## Premises and conventions

A gas of F$_2$ and H$_2$ in He, at fixed temperature $T$ and total number density $[\mathrm M]$. Brackets denote number densities. Each rate $v$ counts reaction events per volume and time, so an event that makes or removes two atoms enters an atom balance with a factor 2.

| Step | Reaction | Rate |
|---|---|---|
| initiation | F$_2$ + M → F + F + M | $v_i=k_i[\mathrm{F_2}][\mathrm M]$ |
| propagation 1 | F + H$_2$ → HF + H | $v_1=k_1[\mathrm F][\mathrm{H_2}]$ |
| propagation 2 | H + F$_2$ → HF + F | $v_2=k_2[\mathrm H][\mathrm{F_2}]$ |
| termination | F + F + M → F$_2$ + M | $v_t=k_t[\mathrm F]^2[\mathrm M]$ |
| cross termination | H + F + M → HF + M | $v_x=k_x[\mathrm H][\mathrm F][\mathrm M]$ |
| H recombination | H + H + M → H$_2$ + M | $v_h=k_h[\mathrm H]^2[\mathrm M]$ |

Further premises:

1. No other step takes part: no branching, no wall loss, no reverse propagation.
2. F and H are quasi-steady: their net rates of change are set to zero in the balances.
3. Chains are long: $v_1\gg v_i$ at the instant considered.
4. $[\mathrm H]\ll[\mathrm F]$, to the extent that $k_x[\mathrm H]\ll k_t[\mathrm F]$ and $k_h[\mathrm H]^2\ll k_t[\mathrm F]^2$.

The last two steps of the table are kept at first, so that the roles of premises 3 and 4 can be seen.

## Balances

Counting atoms in the table gives

$$\frac{d[\mathrm F]}{dt}=2v_i-v_1+v_2-2v_t-v_x,$$

$$\frac{d[\mathrm H]}{dt}=v_1-v_2-v_x-2v_h,$$

$$\frac{d[\mathrm{HF}]}{dt}=v_1+v_2+v_x.$$

Add the first two. Propagation turns one radical into another, so $v_1$ and $v_2$ cancel:

$$\frac{d([\mathrm F]+[\mathrm H])}{dt}=2(v_i-v_t-v_x-v_h).$$

Add the last two balances. Now $v_2$ and $v_x$ cancel:

$$\frac{d[\mathrm{HF}]}{dt}=2v_1-2v_h-\frac{d[\mathrm H]}{dt}.$$

Up to here no approximation has been made within the mechanism.

## Quasi-steady rate

Premise 2 in the radical sum gives $v_i=v_t+v_x+v_h$. By premise 4, $v_x$ and $v_h$ are dropped against $v_t$:

$$k_i[\mathrm{F_2}][\mathrm M]=k_t[\mathrm F]^2[\mathrm M].$$

The factor $[\mathrm M]$ cancels, and the positive root is

$$[\mathrm F]=F_*\equiv\left(\frac{k_i[\mathrm{F_2}]}{k_t}\right)^{1/2}.$$

In the HF balance, $d[\mathrm H]/dt=0$ by premise 2. Since $v_h\le v_i$ in the steady state, premise 3 gives $v_h\ll v_1$. What remains is $2v_1$:

$$\boxed{\frac{d[\mathrm{HF}]}{dt}=R_*\equiv 2k_1[\mathrm{H_2}]\left(\frac{k_i[\mathrm{F_2}]}{k_t}\right)^{1/2}}$$

The factor 2 comes from the two HF molecules made per propagation cycle. The factors 2 for atoms made in initiation and lost in termination cancel each other.

## Bounds on the dropped terms

Let $r=[\mathrm H]/[\mathrm F]$, $a=k_x/k_t$, $b=k_h/k_t$. The full steady radical sum reads

$$k_i[\mathrm{F_2}]=k_t[\mathrm F]^2(1+ar+br^2)
\quad\Rightarrow\quad
[\mathrm F]=\frac{F_*}{\sqrt{1+ar+br^2}}.$$

The steady H balance gives $v_2=v_1-v_x-2v_h\le v_1$, hence

$$r\le\rho\equiv\frac{k_1[\mathrm{H_2}]}{k_2[\mathrm{F_2}]}.$$

Define the instantaneous chain length with $F_*$:

$$\Lambda=\frac{k_1[\mathrm{H_2}]F_*}{k_i[\mathrm{F_2}][\mathrm M]}.$$

Divide the steady HF rate $2v_1-2v_h$ by $R_*=2k_1[\mathrm{H_2}]F_*$:

$$\frac{1}{R_*}\frac{d[\mathrm{HF}]}{dt}=\frac{1}{\sqrt{1+ar+br^2}}-\frac{v_h}{k_1[\mathrm{H_2}]F_*}.$$

The root grows with $r$, and $r\le\rho$. The last term lies between 0 and $1/\Lambda$, because $0\le v_h\le v_i$. Therefore

$$\frac{1}{\sqrt{1+a\rho+b\rho^2}}-\frac1\Lambda\;\le\;\frac{1}{R_*}\frac{d[\mathrm{HF}]}{dt}\;\le\;1.$$

Both sides meet at 1 when $a\rho+b\rho^2\to0$ and $\Lambda\to\infty$. These limits are premises 4 and 3.

## Independence of M

**Amount.** $[\mathrm M]$ cancelled between initiation and termination. At given $T$, $[\mathrm{H_2}]$ and $[\mathrm{F_2}]$, the rate $R_*$ does not contain it.

**Identity.** Let several colliders $j$ act, each with its own $k_{i,j}$ and $k_{t,j}$. For thermal reactants, detailed balance requires for each $j$

$$\frac{k_{i,j}}{k_{t,j}}=K(T)=\left(\frac{[\mathrm F]^2}{[\mathrm{F_2}]}\right)_{\rm eq}.$$

Then

$$\frac{\sum_j k_{i,j}[\mathrm M_j]}{\sum_j k_{t,j}[\mathrm M_j]}=\frac{K\sum_j k_{t,j}[\mathrm M_j]}{\sum_j k_{t,j}[\mathrm M_j]}=K,$$

whatever the mixture. So $F_*=(K[\mathrm{F_2}])^{1/2}$: the chain runs on the F population of the dissociation equilibrium with F$_2$.

**Pressure.** At fixed mole fractions $x$, the reactant densities scale with $[\mathrm M]$:

$$R_*=2k_1x_{\mathrm{H_2}}(Kx_{\mathrm{F_2}})^{1/2}[\mathrm M]^{3/2}.$$

Independence of M thus refers to fixed reactant densities, not to fixed composition at varying pressure.

## How F reaches its steady value

**Without H$_2$.** Let F$_2$ in He enter the hot tube with $[\mathrm F]=0$ and treat $[\mathrm{F_2}]$ as constant. Then

$$\frac{d[\mathrm F]}{dt}=2k_t[\mathrm M]\left(F_*^2-[\mathrm F]^2\right).$$

Separating variables and integrating from zero,

$$[\mathrm F]=F_*\tanh\frac t\tau,\qquad \tau=\frac{1}{2k_t[\mathrm M]F_*}.$$

**With H$_2$ present from the start.** For $[\mathrm H]\ll[\mathrm F]$ the same build-up holds, while $d\ln[\mathrm{H_2}]/dt=-k_1[\mathrm F]$. Integration gives

$$\ln\frac{[\mathrm{H_2}]_0}{[\mathrm{H_2}]}=k_1F_*\tau\ln\cosh\frac t\tau=\frac{k_1}{2k_t[\mathrm M]}\ln\cosh\frac t\tau.$$

When H$_2$ has fallen to $1/e$, $\cosh(t/\tau)=\exp(2k_t[\mathrm M]/k_1)$. With $\tanh^2=1-1/\cosh^2$,

$$\frac{[\mathrm F]}{F_*}=\sqrt{1-\exp\left(-\frac{4k_t[\mathrm M]}{k_1}\right)}.$$

If $k_1\gg4k_t[\mathrm M]$, this ratio is small: H$_2$ is spent before F becomes steady, and $R_*$ does not apply to such a feed.

**With H$_2$ added downstream.** The F$_2$/He stream is first heated for several $\tau$; H$_2$ is then mixed in at a port, at $t=0$. The chain starts with $[\mathrm F]=F_*$ and $[\mathrm H]=0$. Write $f=[\mathrm F]/F_*$ and $h=[\mathrm H]/F_*$. The radical sum becomes

$$\frac{d(f+h)}{dt}=\frac{1-f^2-afh-bh^2}{\tau}.$$

Putting $f=1-h$ on the right turns the numerator into $(2-a)h+(a-1-b)h^2$. To first order in $h$, the sum $f+h$ therefore drifts from 1 by at most $|2-a|\,h_{\max}t/\tau$. While $|2-a|\,t/\tau\ll1$, this drift is small against $h_{\max}$. Then $f\approx1-h$, and $[\mathrm F]=F_*$ holds to within about the fraction $h_{\max}$.

Let $\lambda=k_1F_*$ and $\kappa=k_2[\mathrm{F_2}]$, with $\kappa>\lambda$. In the H balance, $v_x$ and $2v_h$ are dropped; relative to $v_1$ they amount to $(ah+2bh^2)/\Lambda$ at $f=1$. Then

$$[\mathrm{H_2}]=[\mathrm{H_2}]_0e^{-\lambda t},\qquad \frac{d[\mathrm H]}{dt}=\lambda[\mathrm{H_2}]-\kappa[\mathrm H],$$

$$[\mathrm H]=\frac{\lambda[\mathrm{H_2}]_0}{\kappa-\lambda}\left(e^{-\lambda t}-e^{-\kappa t}\right).$$

Hence $h_{\max}\le k_1[\mathrm{H_2}]_0/(\kappa-\lambda)$. Once $(\kappa-\lambda)t\gg1$, the second exponential has died out against the first, and $v_2/v_1=\kappa/(\kappa-\lambda)$. The HF rate is then

$$v_1+v_2=2v_1\left[1+\frac{\lambda}{2(\kappa-\lambda)}\right].$$

For $\lambda\ll\kappa$ this is $R_*$ with the local $[\mathrm{H_2}]$. The result thus applies behind the port after the short time in which H adjusts.

## Numerical illustration: heated flow tube

**Conditions.** Plug flow at 700 K and 100 kPa. F$_2$ in He is preheated for 0.5 s. At the port the mole fractions are 0.01 for F$_2$ and 10⁻⁵ for H$_2$; the H$_2$ enters at tube temperature, mixes at once and does not dilute the stream. The rate is sought 3 μs after the port.

**Assumed rate coefficients of the model:**

| Coefficient | Assumed value | Unit |
|---|---|---|
| $k_i$ | 5 × 10⁻²¹ | cm$^3$ s$^{-1}$ |
| $k_t$ | 5 × 10⁻³⁴ | cm$^6$ s$^{-1}$ |
| $k_1$ | 5 × 10⁻¹¹ | cm$^3$ s$^{-1}$ |
| $k_2$ | 2.5 × 10⁻¹¹ | cm$^3$ s$^{-1}$ |
| $k_x$ | 5 × 10⁻³³ | cm$^6$ s$^{-1}$ |
| $k_h$ | 5 × 10⁻³³ | cm$^6$ s$^{-1}$ |

**Densities.** The ideal-gas law gives $[\mathrm M]=p/(k_BT)=$ 1.03 × 10¹⁹ cm$^{-3}$, so $[\mathrm{F_2}]=$ 1.03 × 10¹⁷ cm$^{-3}$ and $[\mathrm{H_2}]_0=$ 1.03 × 10¹⁴ cm$^{-3}$.

**Steady F.**

$$F_*=\left(\frac{k_i[\mathrm{F_2}]}{k_t}\right)^{1/2}$$

This is 1.02 × 10¹⁵ cm$^{-3}$. The build-up time is $\tau=$ 0.0950 s. After preheating, $[\mathrm F]$ is short of $F_*$ by the fraction 5.4 × 10⁻⁵. Dissociation has changed $[\mathrm{F_2}]$ by the fraction $F_*/(2[\mathrm{F_2}])=$ 0.0049, and the chain can use up at most the further fraction $[\mathrm{H_2}]_0/[\mathrm{F_2}]=$ 0.0010. Both support a constant $[\mathrm{F_2}]$.

**Local H$_2$.** With $\lambda=$ 5.09 × 10⁴ s$^{-1}$, $[\mathrm{H_2}]=[\mathrm{H_2}]_0e^{-\lambda t}=$ 8.88 × 10¹³ cm$^{-3}$.

**Rate.**

$$R_*=2k_1[\mathrm{H_2}]F_*$$

The model gives **$d[\mathrm{HF}]/dt=$ 9.04 × 10¹⁸ cm$^{-3}$ s$^{-1}$**.

The plot below compares $R_*$ at the local $[\mathrm{H_2}]$ with the rate $v_1+v_2$ that includes the build-up of H behind the port, at 700 K, 100 kPa and the feed composition and rate coefficients given above. Without H at the port, only $v_1$ makes HF and the rate starts at half of $R_*$. It has closely joined $R_*$ well before the marked time, and both then fall together as H$_2$ is consumed.

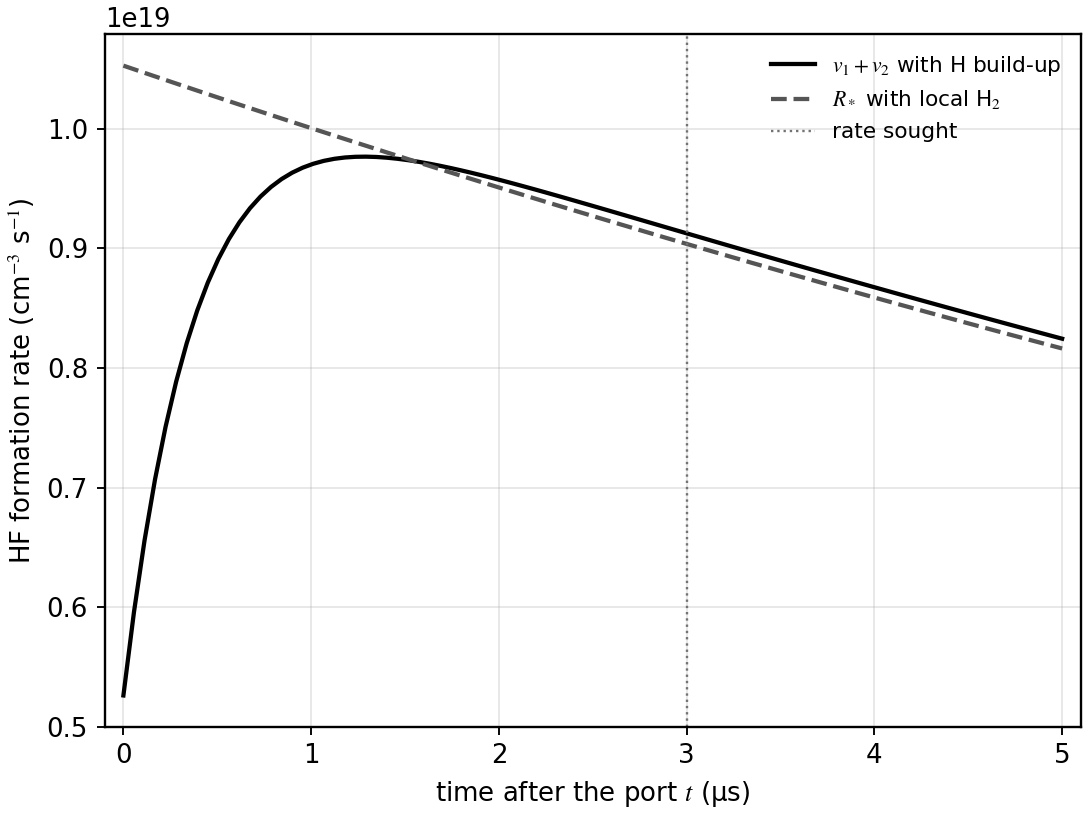

**Checks of the premises at this point:**

- $\rho=$ 0.00172 and $\Lambda=$ 844. The steady-state bounds place the rate from the full steady balances between 0.9903 $R_*$ and $R_*$. Solving these balances numerically gives 0.9915 $R_*$.
- $\kappa=$ 2.59 × 10⁶ s$^{-1}$, so $(\kappa-\lambda)t=$ 7.61: H has adjusted. Its lag behind the falling H$_2$ changes the rate by the fraction $\lambda/[2(\kappa-\lambda)]=$ 0.010.
- $h_{\max}\le$ 0.0020, which bounds the fraction of F held as H. The drift of the radical sum is at most 5.2 × 10⁻⁷, and $(ah+2bh^2)/\Lambda$ is at most 2.4 × 10⁻⁵.
- $\Lambda$ compares rates at one instant. The number of H$_2$ molecules available per F atom in the stream is $[\mathrm{H_2}]_0/F_*=$ 0.10, which limits the cycles that follow the port.

Had the same H$_2$ been fed together with cold F$_2$, $[\mathrm F]$ would have reached the fraction 0.020 of $F_*$ when H$_2$ had fallen to $1/e$. Preheating F$_2$ before adding H$_2$ is therefore a condition for the rate obtained here.